One-phonon two-phonon interference on the [00ζ] longitudinal branch of a cubic Bravais crystal

1. Premises and conventions

I take N atoms of mass M on a cubic Bravais lattice with periodic boundaries. Atom l is at R_l + u_l, every lattice site is an inversion centre, and the potential contains harmonic terms and a cubic term V3. The scattering vector is Q = G + q, with G a reciprocal lattice vector and Q, G and q all along [001]. I write Q for the signed component along z. A positive ω means that the crystal gains energy ħω. I work at ω > 0 and q ≠ 0 inside the zone, and keep terms of order Q² and Q³ in the intensity.

With ρ = Σ_l exp[−iQ·(R_l + u_l)] the coherent scattering function per atom is

S(Q,ω) = (1/2πN) ∫ dt exp(iωt) ⟨ρ(t) ρ†(0)⟩.

For operators X and Y, I define the response

χ[X,Y](t) = (i/ħ) θ(t) ⟨[X(t), Y†(0)]⟩, χ[X,Y](ω) = ∫ dt exp(iωt) χ[X,Y](t).

The fluctuation-dissipation theorem for thermal equilibrium then gives

S = (ħ[n(ω)+1]/πN) Im χ[ρ,ρ], n(ω) = 1/(exp(ħω/kT) − 1). (1)

2. The two amplitudes

The label k stands for wavevector and branch, and −k reverses the wavevector at fixed branch. Normal coordinates are defined by

u_l = (NM)^(−1/2) Σ_k e_k U_k exp(ik·R_l), U_−k = U_k†.

In a Bravais crystal the harmonic dynamical matrix is real and even in k, so I choose e_k real with e_−k = e_k. On the fourfold axis the longitudinal vector is e = z for both q and −q. Transverse modes there have Q·e = 0 and, by symmetry, do not mix with the longitudinal one.

Expanding ρ in Q and using Σ_l exp[i(k−q)·R_l] = N δ(k,q), I get

A1 = −i √(N/M) Q U_q,
A2 = −(1/2M) Σ_12 (Q·e_1)(Q·e_2) U_1 U_2, with k1 + k2 = q.

The sum runs over ordered pairs. The zeroth-order term of ρ vanishes for q ≠ 0, so it cannot pair with a third-order term. The order-Q³ intensity therefore comes from A1 with A2 and A2 with A1.

3. What inversion does to the cubic coefficient

I write V3 = (1/6) Σ_123 Φ(1,2,3) U_1 U_2 U_3, where the wavevectors sum to a reciprocal lattice vector. Two conditions fix the character of Φ:

- V3 is Hermitian, so Φ(−1,−2,−3) = Φ(1,2,3)*.
- Inversion sends u_l to −u_−l, so Φ(−1,−2,−3) = −Φ(1,2,3).

Together they give Φ = iφ with φ real and odd under reversal of all three wavevectors.

4. Equation of motion and closure

With [U_q, P_q†] = iħ, the Heisenberg equations are dU_q/dt = P_q and

d²U_q/dt² = −ω_q² U_q + F, F = −½ Σ_12 Φ(−q,1,2) U_1 U_2.

I differentiate χ[U,Y](t) twice. For Y = U the equal-time commutator contributes δ(t). For Y = A2 it leaves a mean displacement, which is zero because each atom sits at an inversion centre. In frequency space

(ω_q² − ω²) χ[U,U] = 1 + χ[F,U],
(ω_q² − ω²) χ[U,A2] = χ[F,A2]. (2)

To close these equations I need the response of a pair operator X. The part of V3 linear in a mean amplitude Ū_q is −Ū_q F† plus its conjugate: three positions for U_q times 1/6 gives the ½ in F. My closure premise is that pairs respond harmonically to the probe and to this induced field:

χ[X,Y] = Π[X,Y] + Π[X,F] χ[U,Y]. (3)

Here Π is the harmonic pair response, and Π[X,U] = 0 because it contains an odd number of displacements. Putting (3) into (2) gives

G(ω) ≡ χ[U,U] = 1/(ω_q² − ω² − Σ(ω)), Σ = Π[F,F],
χ[U,A2] = G Π[F,A2], χ[A2,U] = Π[A2,F] G. (4)

5. The pair response

In the harmonic crystal

⟨U_1(t) U_1†(0)⟩ = (ħ/2ω1)[(n1+1) exp(−iω1 t) + n1 exp(iω1 t)].

For a pair I multiply two such factors, subtract the complex conjugate, and Fourier transform with ω → ω + i0:

Π_12(ω) = (ħ/2ω1ω2) { (1+n1+n2)(ω1+ω2)/[(ω1+ω2)² − ω²] + (n1−n2)(ω2−ω1)/[(ω2−ω1)² − ω²] }. (5)

Each ordered pair can be contracted in two ways, so

Σ = ½ Σ_12 |Φ(−q,1,2)|² Π_12,
Π[F,A2] = iK, Π[A2,F] = −iK,
K = (1/2M) Σ_12 φ(−q,1,2)(Q·e_1)(Q·e_2) Π_12. (6)

6. The interference term

The factor −i in A1 meets the i in (6), and for the reversed order i meets −i:

χ[A1,A2] = −i √(N/M) Q · G · iK = √(N/M) Q G K,
χ[A2,A1] = i √(N/M) Q · (−iK) · G = √(N/M) Q G K.

The two orders add. Equation (1) gives

S1 = (ħ[n(ω)+1]/πM) Q² Im G,
S12 = (2ħ[n(ω)+1] Q / π√(NM)) [Im G Re K + Re G Im K]. (7)

K carries Q² and one power of V3, so S12 is of order Q³V3 apart from the V3 dependence inside G. The Im G part follows the one-phonon line. The Re G part changes sign where Re(1/G) = 0, so it tilts the line when Im K ≠ 0.

7. Sign reversal about G

I replace q by −q and relabel each pair by its reversed wavevectors. The frequencies, and hence G and Π_12, stay the same. The polarisation vectors also stay the same, while φ changes sign. Therefore

S12(G+q, ω) = Q³ s(q,ω), s(−q,ω) = −s(q,ω). (8)

S1/Q² is equal at G+q and G−q, whereas S12/Q³ is opposite. Where q and −q differ by a reciprocal lattice vector, s equals its own negative and vanishes.

8. A bcc model with closed sums

For a contact metal I use a model bcc lattice with cube edge a whose atoms move along z. Each atom is bonded to its four upper neighbours at δ = (±a/2, ±a/2, a/2), and each bond has energy ½κx² + (g/6)x³ with x = u_(l+δ) − u_l. Let θ = q·δ = qa/2 = πζ. The harmonic part gives

ω_q² = 2ω_E² sin²(θ/2), ω_E² = 8κ/M,

where ω_E² is the zone average of ω_k². For the cubic part, exp(ik·δ) − 1 = 2i sin(k·δ/2) exp(ik·δ/2). When the three wavevectors sum to zero the phases cancel, so

Φ(1,2,3) = −8i g N^(−1/2) M^(−3/2) Σ_δ sin(k1·δ/2) sin(k2·δ/2) sin(k3·δ/2).

As a model assumption I replace both pair frequencies in (5) by ω_E and give the pair motion a damping γ:

Π(ω) = ħ coth(ħω_E/2kT) / [ω_E(4ω_E² − ω² − 2iγω)]. (9)

The difference term in (5) vanishes for equal frequencies at ω ≠ 0. Now Π leaves the wavevector sums. I define P(k) = Σ_δ sin(k·δ/2) sin((q−k)·δ/2). The product of sines is ½[cos(k·δ − θ/2) − cos(θ/2)], and the zone averages are

⟨P⟩ = −2 cos(θ/2), ⟨P²⟩ = ½ + 4 cos²(θ/2).

In the second average, cosines with different δ are orthogonal. Inserting both averages in (6) gives

K = −4g √N Q² M^(−5/2) sin θ Π(ω),
Σ = 16 g² M^(−3) sin²(θ/2)[1 + 8cos²(θ/2)] Π(ω).

From (7), the interference relative to the one-phonon term is

r ≡ S12/S1 = −(8gQ sin θ/M²)[Re Π + Im Π (Re G/Im G)].

By (4), Re G/Im G = (ω_q² − ω² − Re Σ)/Im Σ. Since Σ is a real multiple of Π, the Re Σ parts cancel:

r(ω) = −MQ cot(θ/2)(ω_q² − ω²) / {g[1 + 8cos²(θ/2)]}. (10)

For g < 0 and Q > 0, with 0 < ζ < 1, r is positive below ω_q at G+q and negative there at G−q. The g in the denominator does not make the effect grow at weak coupling: at the peak ω_q² − ω² = Re Σ, which contains g² explicitly, so the peak value of r is proportional to g at fixed Re Π.

9. Numerical illustration on [00ζ]

I take the atomic mass of tungsten, 183.84 amu, at T = 900 K. The other parameters are assumed: a = 0.32 nm, κ = 2.5 eV/Å², g = −6 eV/Å³ and ħγ = 5 meV. The results belong to this model.

I choose ζ = 0.5 and G = (0,0,2) in units of 2π/a, so the two scattering vectors are Q+ = 4.91 Å⁻¹ and Q− = 2.95 Å⁻¹. The harmonic energy is ħω_q = 21.33 meV. Solving Re(1/G) = 0 puts the peak at 21.23 meV, below the harmonic energy. With the mean square displacement ħ coth(ħω_E/2kT)/(2Mω_E) of an oscillator at ω_E, the expansion parameter Q²⟨u²⟩ at Q+ is 0.094.

Equation (10) at the peak gives

- at G+q: S12/S1 = 2.98 percent
- at G−q: S12/S1 = −1.79 percent

The signs are opposite, and the magnitudes differ by the ratio Q+/Q−.

Equation (10), evaluated at the peak where Re(1/G) = 0, is plotted against ζ for both sides of G = (0,0,2), with T = 900 K, a = 0.32 nm, κ = 2.5 eV/Å², g = −6 eV/Å³ and ħγ = 5 meV held fixed. The interference is positive at G+q and negative at G−q throughout the zone, with the larger magnitude at G+q. Both curves go to zero at the zone boundary ζ = 1, where q and −q differ by a reciprocal lattice vector.

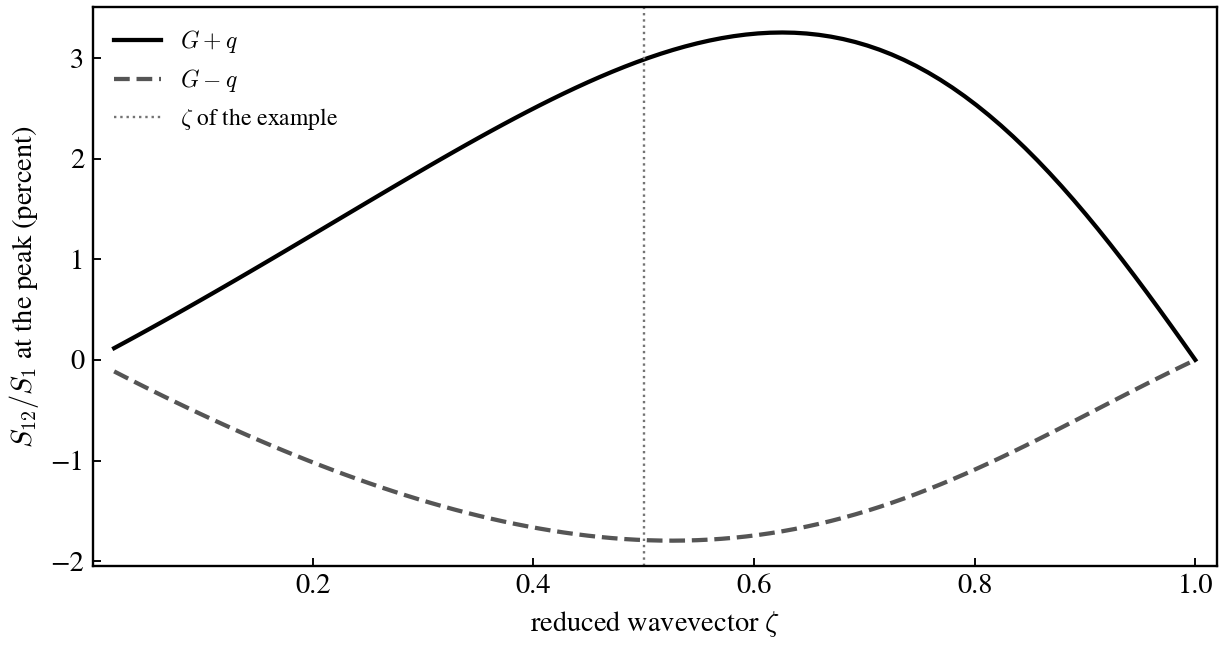

For the lineshape at G+q I evaluate r where Re(1/G) = ±Im Σ. On the low-energy side r = 3.44 percent, and on the high-energy side r = 2.52 percent. The interference thus raises the low-energy flank by the larger fraction. At G−q it lowers that flank by the larger fraction.